# A thermal slope with too much current

Finished the run for electrons crossing a metal–semiconductor contact under forward bias: a parabolic barrier, semiclassical tunnelling, image force left out. The horizontal axis is $\theta=E_{00}/kT$, where the tunnelling energy $E_{00}$ grows as the square root of the donor density. I wanted to know how small $\theta$ must be before tunnelling can be forgotten.

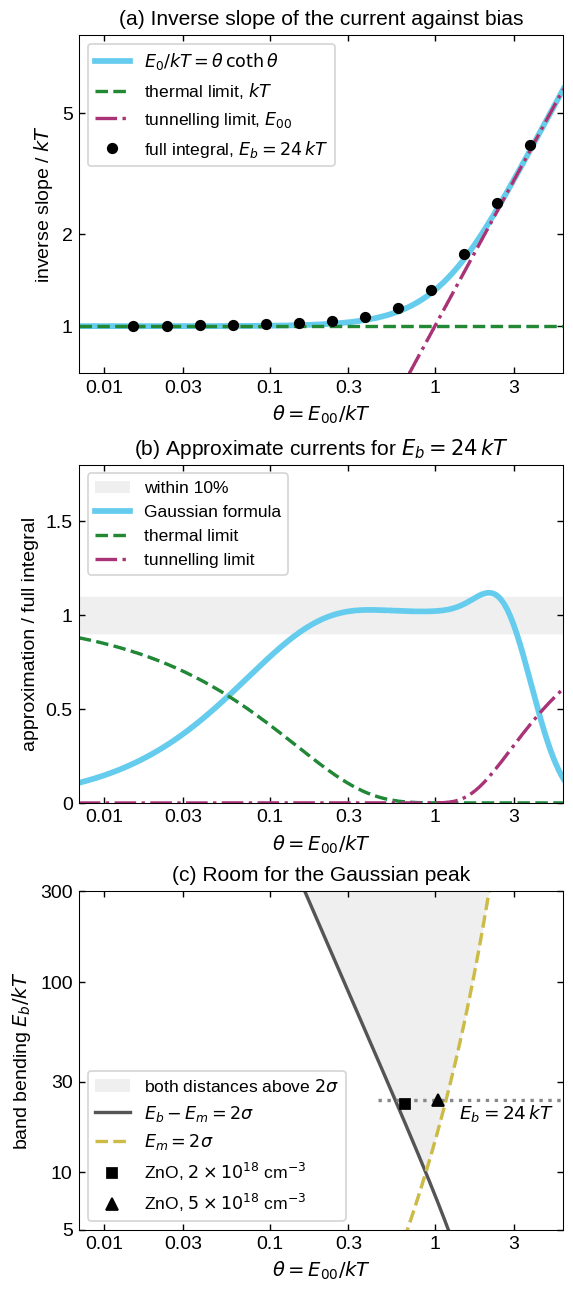

Panels (a) and (b) seem to give different answers. At $\theta=0.1$ in (a), the black dots still lie practically on the green thermal line. Directly below, in (b), the green dashed curve shows what fraction of the full current the thermal law delivers, and it is already far below 1. Anyone who trusted the slope and took a barrier height from the size of the current would get it too low by $kT$ times the logarithm of the inverse of that fraction, about $0.9\,kT$.

My guess is that the missing current tunnels through the thin tip, just below the barrier top. For a small leak there, the extra current relative to the over-the-top flow should be

$$r\simeq0.90\left(\tfrac32\,\theta\sqrt{E_b/kT}\right)^{2/3},$$

with $E_b$ the band bending, here $24\,kT$.

Test at the left edge, $\theta=0.007$:

- The bracket is $1.5\times0.007\times4.90=0.051$, so $r\approx0.12$.
- The green curve there stands near 0.88, and $1/0.88-1\approx0.14$.

Close enough for a one-line sum. It also explains the quiet slope. Raise the bias so that $E_b$ drops from 24 to $23\,kT$: the over-the-top flow grows by a factor $e$, while $r$, which goes as $E_b^{1/3}$, shrinks by only 1.4% of itself. The leak rides along with the thermal current almost in proportion, so it shifts the line on a semilogarithmic plot and hardly tilts it.

The sum runs out soon. At $\theta=0.05$ it gives $r\approx0.46$, and the green curve asks for clearly more. By then electrons arrive from an appreciable part of $kT$ below the top, where they are more numerous, and the formula ignores that.

What I'll keep is the scaling. Since $\theta\propto\sqrt N$ for donor density $N$, the small leak follows

$$r\propto N^{1/3}$$

at fixed temperature and band bending. That is a stubborn law: halving the leak takes eight times fewer donors.

New case: the same semiconductor as at the left edge, but with a thousandth of the donors. The leak drops only tenfold, from 0.14 to about 0.014, so the thermal law should finally be good to between 1 and 2%. For a contact with one eighth of the donors, start from the same 0.14, halve it, and the green curve, continued off the left of the panel, should pass near $1/1.07\approx0.93$.